# Effective nitrogen fugacity of partly cracked ammonia: InN against liquid In

## Problem

Ammonia is fed at partial pressure $p_0$ in a large excess of inert carrier gas. Before the gas reaches a growing InN film, a fraction $z$ of the ammonia has cracked by

$$2\,\mathrm{NH_3}\rightarrow \mathrm{N_2}+3\,\mathrm{H_2}.$$

(a) Find the partial pressures at the film.
(b) Find the nitrogen fugacity that this gas imposes on the film.
(c) Derive the condition under which InN can deposit without liquid indium.
(d) Solve for the limiting cracked fraction $z^*$ in closed form.
(e) Compare $z^*$ with the equilibrium extent of cracking.
(f) Evaluate the result for a model of InN and liquid In at 800 K.

## Premises and conventions

1. Temperature $T$ and total pressure $P$ are constant. The gas is an ideal mixture, so each species has $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure.
2. The feed contains ammonia and inert gas. All hydrogen at the film comes from cracking, and the amounts of gas consumed or released by deposition are left out of the balance.
3. The film exchanges nitrogen with the gas through ammonia and hydrogen. Direct exchange of molecular nitrogen with the film is taken as blocked.
4. InN and liquid In are pure phases, with chemical potentials $\mu_{\mathrm{InN}}$ and $\mu_{\mathrm{In(l)}}$ at $T$ and $P$.
5. The equilibrium constant of cracking carries the dimension of pressure squared:

$$K=(p^\circ)^2\exp\!\left(-\frac{\Delta G_1^\circ}{RT}\right),\qquad \Delta G_1^\circ=\mu^\circ_{\mathrm{N_2}}+3\mu^\circ_{\mathrm{H_2}}-2\mu^\circ_{\mathrm{NH_3}} .$$

## (a) Partial pressures

Take one mole of ammonia in the feed. Cracking a fraction $z$ of it leaves $1-z$ mole of $\mathrm{NH_3}$. Two moles of ammonia give one of $\mathrm{N_2}$ and three of $\mathrm{H_2}$, so the products are $z/2$ mole of $\mathrm{N_2}$ and $3z/2$ mole of $\mathrm{H_2}$. The three amounts add up to

$$(1-z)+\frac z2+\frac{3z}{2}=1+z .$$

Let $y_0=p_0/P$ be the mole fraction of ammonia in the feed. The feed then holds $1/y_0$ mole in total, and the cracked gas holds $1/y_0+z$ mole. At constant $P$, a species present in the amount $n_i$ has the partial pressure

$$p_i=\frac{P\,n_i}{1/y_0+z}=\frac{p_0\,n_i}{1+y_0z}.$$

A large inert excess means $y_0\to0$ at fixed $p_0$. In this limit

$$p_{\mathrm{NH_3}}=(1-z)p_0,\qquad p_{\mathrm{N_2}}=\frac{z p_0}{2},\qquad p_{\mathrm{H_2}}=\frac{3z p_0}{2}. \tag{1}$$

## (b) Effective nitrogen fugacity

By premise 3, nitrogen atoms pass between gas and film by the exchange $\mathrm{NH_3}\rightleftharpoons \mathrm{N(film)}+\tfrac32\mathrm{H_2}$. The gas therefore offers nitrogen at the chemical potential

$$\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\tfrac32\,\mu_{\mathrm{H_2}} .$$

The effective fugacity $f$ is defined as the fugacity of molecular nitrogen that would have the same potential per atom:

$$2\mu_{\mathrm N}=\mu^\circ_{\mathrm{N_2}}+RT\ln\frac{f}{p^\circ}.$$

Inserting the ideal-gas potentials gives

$$RT\ln\frac{f}{p^\circ}=2\mu^\circ_{\mathrm{NH_3}}-3\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{N_2}}+RT\ln\frac{(p_{\mathrm{NH_3}}/p^\circ)^2}{(p_{\mathrm{H_2}}/p^\circ)^3}.$$

The three standard terms add up to $-\Delta G_1^\circ$. Dividing by $RT$ and taking the exponential yields

$$f=K\,\frac{p_{\mathrm{NH_3}}^2}{p_{\mathrm{H_2}}^3}.$$

With (1), the numerator is $(1-z)^2p_0^2$ and the denominator is $27z^3p_0^3/8$. Hence

$$\boxed{\,f(z)=\frac{8K(1-z)^2}{27\,z^3\,p_0}\,} \tag{2}$$

The dimension is pressure squared divided by pressure, as a fugacity requires.

The logarithmic derivative for $0<z<1$ is

$$\frac{d\ln f}{dz}=-\frac{2}{1-z}-\frac3z=-\frac{3-z}{z(1-z)}<0 . \tag{3}$$

So $f$ falls steadily with cracking. It grows without bound as $z\to0$, where the hydrogen pressure vanishes, and it tends to zero as $z\to1$, where the ammonia pressure vanishes.

## (c) Condition for a film without metal

Let $f_{\mathrm d}$ be the nitrogen fugacity at which pure InN and pure liquid In are in equilibrium:

$$\mu_{\mathrm{InN}}=\mu_{\mathrm{In(l)}}+\tfrac12\left(\mu^\circ_{\mathrm{N_2}}+RT\ln\frac{f_{\mathrm d}}{p^\circ}\right). \tag{4}$$

This is the equilibrium nitrogen fugacity of the reaction $2\,\mathrm{InN}\rightarrow2\,\mathrm{In(l)}+\mathrm{N_2}$ with both condensed phases at pressure $P$.

Let the indium supply have activity $a$ relative to the pure liquid, so that its potential is $\mu_{\mathrm{In(l)}}+RT\ln a$. The driving force for depositing metal is the potential of the supply minus that of the liquid:

$$A_{\mathrm{In}}=RT\ln a .$$

The driving force for depositing nitride is the potential of supplied indium plus that of supplied nitrogen, minus $\mu_{\mathrm{InN}}$. With (4) this is

$$A_{\mathrm{InN}}=RT\ln a+\tfrac12RT\ln\frac{f}{f_{\mathrm d}} .$$

A phase can deposit when its driving force is positive. There are two cases.

**Case $f>f_{\mathrm d}$.** Every activity in the window

$$\sqrt{\frac{f_{\mathrm d}}{f}}<a<1 \tag{5}$$

makes $A_{\mathrm{InN}}$ positive and $A_{\mathrm{In}}$ negative. The nitride can deposit and the metal cannot.

**Case $f\le f_{\mathrm d}$.** A positive $A_{\mathrm{InN}}$ requires $a>\sqrt{f_{\mathrm d}/f}\ge1$. Then $A_{\mathrm{In}}$ is positive as well, so whenever the gas can deposit nitride it can also deposit metal.

A metal-free deposition window therefore exists if and only if $f(z)>f_{\mathrm d}$. Since $f$ decreases with $z$, this is the same as $z<z^*$, where

$$f(z^*)=f_{\mathrm d}. \tag{6}$$

At $z=z^*$ the window (5) has shrunk to nothing, so $z^*$ is the upper bound of the permitted cracking and is not itself a permitted value. Below $z^*$ the indium activity must still lie in the window (5).

## (d) Closed form for the limiting cracked fraction

Define the dimensionless number

$$\lambda=\frac{27\,p_0f_{\mathrm d}}{8K}.$$

Equations (2) and (6) become

$$\frac{(1-z^*)^2}{z^{*3}}=\lambda. \tag{7}$$

By (3) the left side decreases strictly, from infinity to zero, as $z^*$ runs from 0 to 1. For every $\lambda>0$ there is thus one root in this interval.

To find it, put $u=1/z^*$, which is greater than 1. Since $(1-1/u)^2u^3=u(u-1)^2$, equation (7) reads

$$u(u-1)^2=\lambda .$$

Substitute $u=\tfrac23(1+C)$. Then $u-1=(2C-1)/3$, and

$$u(u-1)^2=\frac{2}{27}(1+C)(2C-1)^2=\frac{2}{27}\left(4C^3-3C+1\right).$$

The cubic is now

$$4C^3-3C=B,\qquad B=\frac{27\lambda}{2}-1 .$$

The identities $\cos3\theta=4\cos^3\theta-3\cos\theta$ and $\cosh3\theta=4\cosh^3\theta-3\cosh\theta$ solve it:

$$C=\begin{cases}\cos\!\left(\tfrac13\arccos B\right), & 0<\lambda\le 4/27,\\[4pt] \cosh\!\left(\tfrac13\operatorname{arcosh}B\right), & \lambda\ge 4/27.\end{cases}$$

On the first branch $-1<B\le1$. The angle $\tfrac13\arccos B$ then lies between 0 and $\pi/3$, with $\pi/3$ excluded, so $C>\tfrac12$ and $u>1$. On the second branch $C\ge1$ and $u\ge\tfrac43$. Both branches give the root with $0<z^*<1$, and they meet at $\lambda=4/27$, where $C=1$. The result is

$$\boxed{\,z^*=\frac{3}{2(1+C)}\,} \tag{8}$$

**Effect of the feed pressure.** At fixed temperature, $\ln\lambda$ changes by as much as $\ln p_0$. Taking the logarithm of (7) and using the derivative in (3) gives

$$\frac{dz^*}{d\ln p_0}=-\frac{z^*(1-z^*)}{3-z^*}<0 .$$

A lower ammonia pressure thus permits a larger cracked fraction. The reason is visible in (2): at fixed $z$, the square of the ammonia pressure is divided by the cube of the hydrogen pressure, which leaves $f\propto1/p_0$.

## (e) Comparison with equilibrium cracking

The driving force for further cracking is

$$2\mu_{\mathrm{NH_3}}-3\mu_{\mathrm{H_2}}-\mu_{\mathrm{N_2}}=RT\ln\frac{f}{p_{\mathrm{N_2}}},$$

by the definition of $f$. Cracking of the feed can proceed while $f>p_{\mathrm{N_2}}$ and ends at the fraction $z_{\mathrm{eq}}$ at which $f=p_{\mathrm{N_2}}=z_{\mathrm{eq}}p_0/2$. With (2),

$$\frac{z_{\mathrm{eq}}^4}{(1-z_{\mathrm{eq}})^2}=\frac{16K}{27p_0^2}.$$

Both sides are squares of positive quantities. The positive root is

$$\frac{z_{\mathrm{eq}}^2}{1-z_{\mathrm{eq}}}=s,\qquad s=\frac{4\sqrt K}{\sqrt{27}\,p_0},$$

and the positive solution of this quadratic equation is

$$z_{\mathrm{eq}}=\frac{2}{1+\sqrt{1+4/s}} . \tag{9}$$

Because $f$ decreases with $z$, the limit $z^*$ lies below $z_{\mathrm{eq}}$ exactly when $f_{\mathrm d}>f(z_{\mathrm{eq}})=z_{\mathrm{eq}}p_0/2$. As $z_{\mathrm{eq}}<1$, the condition $f_{\mathrm d}>p_0/2$ is sufficient. Cracking can then carry the gas past the limit, and the ammonia must reach the film before that happens.

## (f) Numerical illustration

**Data.** The conditions are $T=$ 800 K, $P=$ 100000 Pa and $p_0=$ 1000 Pa, with standard pressure $p^\circ=$ 100000 Pa. The model uses two assumed standard Gibbs energies at this temperature:

- for $2\,\mathrm{NH_3}\rightarrow\mathrm{N_2}+3\,\mathrm{H_2}$, an assumed $\Delta G_1^\circ=$ −77 kJ/mol;
- for $2\,\mathrm{InN}\rightarrow2\,\mathrm{In(l)}+\mathrm{N_2}$, an assumed $\Delta G_2^\circ=$ −70 kJ/mol.

Both values refer to the reactions as written. The results below belong to this model.

**Step 1: constants.** The definition of $K$ gives $K/(p^\circ)^2=\exp(-\Delta G_1^\circ/RT)=$ 1.07 × 10⁵. Since $P=p^\circ$, the condensed phases are in their standard states, and (4) gives $f_{\mathrm d}=p^\circ\exp(-\Delta G_2^\circ/RT)=$ 3.72 × 10⁹ Pa. This fugacity expresses a chemical potential; the mechanical pressure on the film remains $P$.

**Step 2: limiting fraction.** The dimensionless number is $\lambda=$ 0.0118, which is below $4/27$, so the cosine branch applies. It gives $B=$ −0.841 and $C=$ 0.655. From (8),

$z^*=$ **0.906**.

The gas at this limit has the following composition.

| Species | Partial pressure at $z^*$ (Pa) |
|---|---|
| $\mathrm{NH_3}$ | 93.7 |
| $\mathrm{N_2}$ | 453 |
| $\mathrm{H_2}$ | 1360 |

**Step 3: check by the direct reaction.** Half of the second reaction minus half of the first is

$$\mathrm{InN}+\tfrac32\mathrm{H_2}\rightarrow\mathrm{In(l)}+\mathrm{NH_3},\qquad \Delta G_3^\circ=\tfrac12(\Delta G_2^\circ-\Delta G_1^\circ).$$

Here $\Delta G_3^\circ=$ 3.50 kJ/mol, so its equilibrium constant is 0.591. The pressures in the table give $(p_{\mathrm{NH_3}}/p^\circ)/(p_{\mathrm{H_2}}/p^\circ)^{3/2}=$ 0.591. The two agree, so InN and liquid In coexist at $z^*$.

**Step 4: an operating point.** For a cracked fraction $z=$ 0.5, equation (2) gives $f=$ 6.31 × 10¹¹ Pa, which exceeds $f_{\mathrm d}$. By (5), nitride deposits without metal for indium activities between 0.0768 and 1.

The indium activity above which nitride can deposit, $\sqrt{f_{\mathrm d}/f}$, is compared with the activity $a=1$ above which metal can deposit, as the cracked fraction varies at $T=$ 800 K and $p_0=$ 1000 Pa. The metal-free window lies between the two thresholds; it narrows as $z$ grows and closes at $z^*$. Beyond $z^*$ the nitride threshold is the higher one, so any activity that can deposit nitride can also deposit metal.

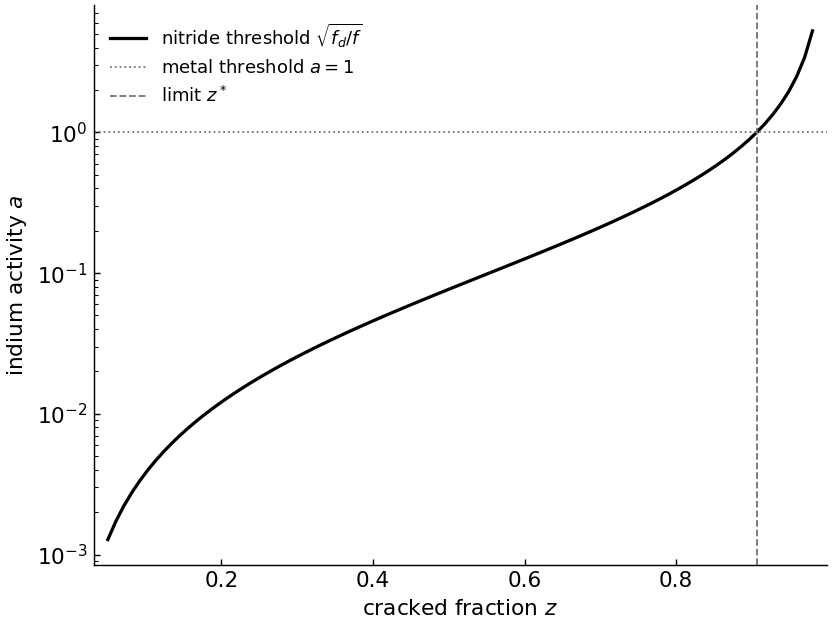

**Step 5: equilibrium cracking.** Equation (9) gives $1-z_{\mathrm{eq}}=$ 3.98 × 10⁻⁵. Thus $z^*<z_{\mathrm{eq}}$, and unhindered cracking would carry this gas past the limit.

**Step 6: finite dilution.** The feed has $y_0=$ 0.0100. With the pressures from part (a) before the limit $y_0\to0$, each pressure carries the factor $1/(1+y_0z)$, and (2) becomes

$$f_{y_0}(z)=(1+y_0z)\,f(z).$$

This function also decreases with $z$, because $y_0/(1+y_0z)<1/z$ is outweighed by the term $3/z$ in (3). As $f_{y_0}>f$, its crossing with $f_{\mathrm d}$ lies at a larger $z$. Solving $f_{y_0}(z)=f_{\mathrm d}$ raises the limiting fraction by 3.7 × 10⁻⁴, so (8) errs on the side that avoids metal.

**Answer.** In this model, InN can deposit without liquid indium when less than 90.6 percent of the ammonia has cracked and the indium activity lies in the window (5).